# The coefficient of $C$ in $d^n$ and the spin-pairing energy of $d^6$: limits and scaling

## Premises

The $n$ electrons of a $d$ shell share one normalised radial function $u(r)/r$. Their Coulomb repulsion $V$ is diagonalised within $d^n$; other configurations and spin–orbit coupling are omitted. Angular momenta are in units of $\hbar$. The Slater integrals and Racah parameters are

$$F^k=\frac{e^2}{4\pi\varepsilon_0}\iint u^2(r)\,u^2(r')\,\frac{r_<^k}{r_>^{k+1}}\,dr\,dr',$$

$$A=F^0-\frac{F^4}{9},\qquad B=\frac{9F^2-5F^4}{441},\qquad C=\frac{5F^4}{63}.$$

The multipole expansion gives the two-electron energies

$$E(L)=25(-1)^L\sum_{k=0,2,4}F^k\begin{pmatrix}2&k&2\\0&0&0\end{pmatrix}^2\begin{Bmatrix}2&2&L\\2&2&k\end{Bmatrix}:$$

| $^1S$ | $^3P$ | $^1D$ | $^3F$ | $^1G$ |
|---|---|---|---|---|
| $A+14B+7C$ | $A+7B$ | $A-3B+2C$ | $A-8B$ | $A+4B+2C$ |

An octahedral field raises the two $e_g$ orbitals by $\Delta\ge0$ above the three $t_{2g}$ orbitals and leaves $u$ unchanged.

## Problem 1. Find the coefficients of $A$ and $C$ for any $n$

**Solution.** In the table the coefficient of $C$ is 0 for the triplets and 2 for the singlets, with a further 5 for $^1S$. The pair interaction is therefore

$$V_{12}=A+B\,b_{12}+C\left(\tfrac12-2\,\mathbf s_1\cdot\mathbf s_2+q_{12}\right),$$

where $b_{12}$ has the tabulated coefficients of $B$ as eigenvalues, and $q_{12}$ is 5 on $^1S$ and zero on the other terms.

There are $n(n-1)/2$ pairs, and $\sum_{i<j}2\,\mathbf s_i\cdot\mathbf s_j=S(S+1)-3n/4$. The spin part thus sums to $n(n+2)/4-S(S+1)$.

For the remaining part define $P^\dagger=\sum_\mu a^\dagger_{\mu\uparrow}a^\dagger_{\mu\downarrow}$, summed over the five real orbitals. Acting on the vacuum it creates $^1S$ with squared norm 5. The two-body operators $\sum_{i<j}q_{ij}$ and $P^\dagger P$ agree on all two-electron states, so they are equal.

The commutator $[P,P^\dagger]=5-\hat n$ makes $P$ and $P^\dagger$ the ladder operators of a quasi-spin, and both commute with $\mathbf L$ and $\mathbf S$. A state of seniority $v$ is $(P^\dagger)^p|v\rangle$, where $|v\rangle$ has $v$ electrons, $P|v\rangle=0$ and $n=v+2p$. Commuting $P$ through the $p$ factors gives the eigenvalue of $P^\dagger P$:

$$Q(n,v)=\sum_{j=0}^{p-1}(5-v-2j)=p\,(6-v-p)=\tfrac14(n-v)(12-n-v).$$

The ladder ends at $p=5-v$, so $v\le\min(n,10-n)$. In a basis of definite $v$, $S$ and $L$,

$$\boxed{\;V=\tfrac12n(n-1)\,A+c\,C+B\sum_{i<j}b_{ij},\qquad c=\tfrac14n(n+2)-S(S+1)+Q(n,v).\;}\tag{1}$$

The first two terms are diagonal in this basis. Every off-diagonal Coulomb element in it is therefore a multiple of $B$.

## Problem 2. Identify the independent dimensionless parameters and their range

**Solution.** Each $F^k$ is $e^2/4\pi\varepsilon_0$ divided by a length. The dilation $u(r)\to\lambda^{1/2}u(\lambda r)$ multiplies $A$, $B$ and $C$ by $\lambda$ and leaves $\gamma=C/B$ unchanged.

At fixed $n$ the term in $A$ is a multiple of the unit matrix, so level spacings are the same for small and large $A$. The Hamiltonian is linear in the other three energies. Every spacing therefore has the form $B\,f(\gamma,\Delta/B)$, and at a level crossing $\Delta/B$ is a function of $\gamma$.

With $\rho=F^4/F^2$ the definitions give $\gamma=35\rho/(9-5\rho)$. The radial kernel decreases with $k$, so $\rho<1$. For a lower bound put $r=r_0\exp\tau$, with any fixed length $r_0$. The kernel becomes $(rr')^{-1/2}\exp[-(k+\tfrac12)|\tau-\tau'|]$, and the convolution theorem gives

$$F^k\propto\int|\phi(\omega)|^2\,\frac{2k+1}{(k+\frac12)^2+\omega^2}\,d\omega ,$$

where $\phi$ is the Fourier transform in $\tau$ of $r^{1/2}u^2$, and the prefactor is independent of $k$. The ratio of the weights for $k=4$ and $k=2$ is $5/9$ at $\omega=0$ and larger elsewhere. Hence $5/9<\rho<1$, $B>0$ and

$$\frac{25}{8}<\gamma<\frac{35}{4}.\tag{2}$$

The limits $\gamma\to0$ and $\gamma\to\infty$ below are taken with $B$ and $C$ treated as independent positive parameters of the Hamiltonian.

**Model for Fe²⁺.** Take the hydrogenic function $u\propto r^3\exp(-Zr/3a_0)$ with an assumed effective charge $Z=$ 8. All numerical energies below belong to this model. With $a_0$ the Bohr radius and $E_h$ the Hartree energy,

$$F^k=\frac{4ZE_h}{3\,(6!)^2}\int_0^\infty ds\,s^{5-k}e^{-s}\int_0^s dt\,t^{6+k}e^{-t}.$$

The integrals give $\rho=15/23$ and $\gamma=175/44=$ 3.98 for every $Z$. At the assumed charge, $A=$ 18.0 eV, $B=$ 0.129 eV and $C=$ 0.512 eV.

## Problem 3. Set up the singlet–quintet gap of $d^6$

**Solution.** The quintet $^5D$ needs four unpaired spins, so $v=4$, and (1) gives $c=12-6+1=7$. Its full energy follows by counting. Five parallel spins fill the seven $F$ and three $P$ orbital pair states once each, which costs $\binom52A-35B$. The sixth electron has the opposite spin and sees a spherical charge without exchange, which adds $5F^0=5\left(A+\tfrac75C\right)$. The lower cubic component, $t_{2g}^4e_g^2$, has

$$E(^5T_{2g})=\binom62A-35B+7C+2\Delta .$$

The $^1A_{1g}$ states are, in order, $t_{2g}^6$, $t_{2g}^4(^1A_1)e_g^2(^1A_1)$, $t_{2g}^4(^1E)e_g^2(^1E)$, $t_{2g}^3e_g^3$ and $t_{2g}^2e_g^4$. Their Tanabe–Sugano matrix is taken as a premise, with the phases fixed by the signs shown. After subtraction of $E(^5T_{2g})$ it reads

$$M=B\,M_B+C\,M_C+\Delta\,W,\qquad W=\mathrm{diag}(-2,0,0,1,2),\tag{3}$$

$$M_B=\begin{pmatrix}5&2\sqrt6&2\sqrt6&0&0\\2\sqrt6&35&20&-12&4\sqrt2\\2\sqrt6&20&18&-6&2\sqrt2\\0&-12&-6&21&-12\sqrt2\\0&4\sqrt2&2\sqrt2&-12\sqrt2&21\end{pmatrix},\qquad M_C=\begin{pmatrix}8&\sqrt6&0&0&0\\\sqrt6&11&0&0&2\sqrt2\\0&0&6&0&0\\0&0&0&6&0\\0&2\sqrt2&0&0&10\end{pmatrix}.$$

By (1), $M_C=12-7+P^\dagger P$, with eigenvalues 6, 9 and 14 for $v=4$, 2 and 0. Its off-diagonal elements move a pair between $t_{2g}$ and $e_g$, so the three configurations they connect have no definite seniority.

Define the gap $\Lambda$ as the lowest eigenvalue of $M$, and the **spin-pairing energy** $\Pi$ as the field at which $\Lambda=0$. Keeping the single configuration $t_{2g}^6$ and setting $M_{11}=0$ gives the estimate

$$\Pi_0=\tfrac12(5B+8C).\tag{4}$$

Of the coefficient 8, the spin term supplies 6. The other 2 is the difference between $\langle P^\dagger P\rangle=3$ for three filled orbitals and $Q(6,4)=1$.

## Problem 4. Find the limits in $C/B$ at zero field

**Solution.** The following eigenvectors of $M_C$ are mutually orthogonal:

| Term | $v$ | Vector, before normalisation |
|---|---|---|
| $^1I$ | 4 | $(-2\sqrt6,\,4,\,-5,\,-2,\,-2\sqrt2)$ |
| $^1G$ | 4 | $(-2\sqrt6,\,4,\,6,\,9,\,-2\sqrt2)$ |
| $^1G$ | 2 | $(\sqrt6,\,1,\,0,\,0,\,-2\sqrt2)$ |
| $^1S$ | 4 | $(-\sqrt6,\,2,\,8,\,-8,\,-\sqrt2)$ |
| $^1S$ | 0 | $(1,\,\sqrt6,\,0,\,0,\,\sqrt3)$ |

At $\Delta=0$ they reduce $M$ to $E_I=6(B+C)$ and two blocks, whose off-diagonal elements are multiples of $B$ as (1) requires:

$$H_G=\begin{pmatrix}17B+6C&4\sqrt{11}\,B\\4\sqrt{11}\,B&15B+9C\end{pmatrix},\qquad H_S=\begin{pmatrix}27B+6C&6\sqrt{21}\,B\\6\sqrt{21}\,B&35B+14C\end{pmatrix}.$$

Both blocks have positive trace and determinant, so $\Lambda>0$ at zero field. Their lower eigenvalues are

$$E_G=16B+\tfrac{15}{2}C-\tfrac12\sqrt{(3C-2B)^2+704B^2},\qquad E_S=31B+10C-\sqrt{16(B+C)^2+756B^2}.$$

Expanding the square roots gives

| | $B\ll C$, up to $O(B^3/C^2)$ | $C\ll B$, up to $O(C^2/B)$ |
|---|---|---|
| $E_G$ | $6C+17B-\dfrac{176B^2}{3C}$ | $(16-\sqrt{177})B+\left(\dfrac{15}{2}+\dfrac{3}{2\sqrt{177}}\right)C$ |
| $E_S$ | $6C+27B-\dfrac{189B^2}{2C}$ | $(31-2\sqrt{193})B+\left(10-\dfrac{8}{\sqrt{193}}\right)C$ |

For a block with diagonal separation $d=H_{22}-H_{11}$ and off-diagonal element $h$, the lower state contains the smaller seniority with weight $\tfrac12\left[1-d/\sqrt{d^2+4h^2}\right]$. This weight falls as $\gamma^{-2}$ at large $\gamma$.

Define the mixing crossover by $d=2h$. It lies at $\gamma=(2+8\sqrt{11})/3=$ 9.51 for $^1G$ and at $\gamma=(3\sqrt{21}-2)/2=$ 5.87 for $^1S$. The model lies below both, with weights 0.32 and 0.21 respectively.

The order of the levels follows from

$$\det(H_G-E_I)=11B(3C-7B),\qquad\det(H_S-E_I)=21B(8C-7B).$$

Both shifted blocks have positive trace, so $^1I$ is the lowest of the five states for $\gamma>7/3$. This condition covers the whole interval (2).

## Problem 5. Find the gap in weak and strong fields

**Weak field.** Let $\gamma>7/3$ and treat $\Delta W$ as a perturbation of $^1I$. The normalised vectors give $\langle W\rangle=-4/11$, zero coupling to the $^1S$ pair, and the coupling vector $w=10\,(-5,\,4\sqrt{11})/(11\sqrt{105})$ to the $^1G$ pair. Second-order perturbation theory yields

$$\Lambda=6(B+C)-\tfrac4{11}\Delta-\kappa\Delta^2+O(\Delta^3),\tag{5}$$

$$\kappa=w^{T}(H_G-E_I)^{-1}w=\frac{20\,( 1307 \,B+25C)}{7\cdot11^3\,B\,(3C-7B)}.$$

The quadratic term equals the linear one at $\Delta_w=4/(11\kappa)$. This crossover tends to zero as $\gamma\to7/3$, where $^1I$ and the lower $^1G$ become degenerate.

**Strong field.** Now treat the Coulomb part as the perturbation. The state $t_{2g}^6$ couples to the second and third states, both $2\Delta$ higher, through $z=\sqrt6\,(2B+C,\,2B)$. Let $K$ be the $2\times2$ block of $M$ for those two states. The second-order shift is $-z^Tz/(2\Delta)$, and the third-order shift is $z^T(K-5B-8C)z/(4\Delta^2)$. Hence

$$\Lambda=-2\Delta+5B+8C-\frac{3X}{\Delta}+\frac{3Y}{2\Delta^2}+O(\Delta^{-3}),\tag{6}$$

$$X=8B^2+4BC+C^2,\qquad Y=332B^3+204B^2C+42BC^2+3C^3 .$$

The two corrections have equal magnitude at the crossover $\Delta_s=Y/(2X)$.

## Problem 6. Find the pairing energy for small $B$ and for small $C$

**Solution.** The gap is the minimum of expectation values that are linear in $\Delta$, so it is concave in $\Delta$. It is positive at $\Delta=0$ and bounded above by $M_{11}$, which decreases without limit. It therefore has a single positive zero, and $\Pi$ is the smallest positive root of

$$\mathcal D(B,C,\Delta)=\det M=0.\tag{7}$$

At $\Delta=\Pi_0$ one has $M_{11}=0$ and $M_{12}\ne0$, which forces $\Lambda<0$. Thus $\Pi<\Pi_0$.

**Small $B$.** At $B=0$ the Coulomb operator is fixed by the closed form (1). With $x=\Delta/C$,

$$\mathcal D=-24\,C^5\,(x+6)\,(11x^2+10x-189).$$

The positive root is $x_0=(2\sqrt{526}-5)/11=$ 3.715. Pair transfer thus lowers the coefficient of $C$ below the value 4 in (4), even at $B=0$. Implicit differentiation of (7) at this simple root gives

$$\Pi=x_0C+x_1B+O(B^2/C),\qquad x_1=-\left.\frac{\partial_B\mathcal D}{\partial_\Delta\mathcal D}\right|_{(0,1,x_0)},\tag{8}$$

with $x_1=$ 2.275.

**Small $C$.** At $C=0$ the smallest positive root of $\det(M_B+yW)=0$ is $y_0=$ 1.759. The same differentiation gives

$$\Pi=y_0B+y_1C+O(C^2/B),\qquad y_1=-\left.\frac{\partial_C\mathcal D}{\partial_\Delta\mathcal D}\right|_{(1,0,y_0)},\tag{9}$$

with $y_1=$ 4.374.

**Crossover.** The set of $(B,C,\Delta)$ on which $M$ is positive semidefinite is convex, so $\Pi$ is concave in $(B,C)$. The linear forms (8) and (9) are tangents to it and hence upper bounds. They intersect at $\gamma_*=(x_1-y_0)/(y_1-x_0)=$ 0.784, and above $\gamma_*$ the form (8) is the tighter bound. The whole interval (2) lies above $\gamma_*$. The excess of (8) over the root of (7) is 0.90% at $\gamma=25/8$ and 0.17% at $\gamma=35/4$.

## Problem 7. Evaluate the results for the Fe²⁺ model

**Solution.** With $B$ and $C$ from Problem 2:

| Form | Pairing energy in units of $B$ | In eV | Excess over the root (%) |
|---|---|---|---|
| Root of (7) | 16.95 | 2.181 | 0 |
| Small $B$, (8) | 17.05 | 2.194 | 0.62 |
| Single configuration, (4) | 18.41 | 2.369 | 8.6 |
| Small $C$, (9) | 19.16 | 2.465 | 13 |

The zero-field gap is $6(B+C)=$ 3.84 eV. The field crossovers are $\Delta_w=$ 0.0764 eV and $\Delta_s=$ 3.23 eV, so $\Delta_w<\Pi<\Delta_s$. At the crossing, the last term kept in each of the series (5) and (6) is therefore larger in magnitude than the term before it.

The gap bends away from the linear part of (5) already at small fields and approaches the single-configuration line $M_{11}=5B+8C-2\Delta$ from below at large ones. The curve is the lowest eigenvalue of (3) as a function of $\Delta$, at fixed $B=$ 0.129 eV and $C=$ 0.512 eV. It passes through zero between the two crossovers, at $\Pi=$ 2.181 eV, whereas $M_{11}$ vanishes only at $\Pi_0=$ 2.369 eV.

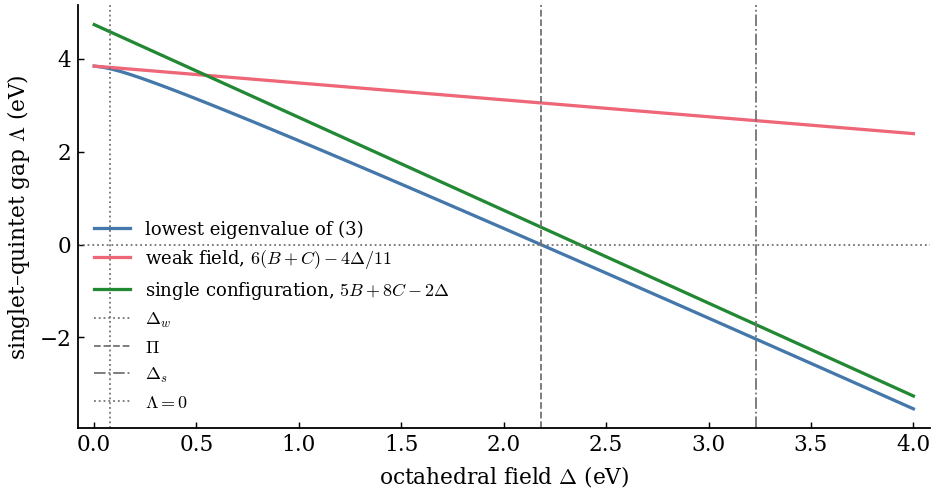

Since $\gamma$ is independent of $Z$, the pairing energy is proportional to the effective charge: $\Pi/(ZE_h)=$ 0.0100. At fixed $\Delta$ the ratio $\Delta/B$ varies as $1/Z$, so large $Z$ is the weak-field regime (5) and small $Z$ is the strong-field regime (6).

For a given field $\Delta=$ 1.5 eV, diagonalising (3) puts the lowest $^1A_{1g}$ level 1.30 eV above $^5T_{2g}$. At this field the two levels cross when the effective charge is reduced to $Z\Delta/\Pi=$ 5.50, and the singlet lies lower for smaller charges.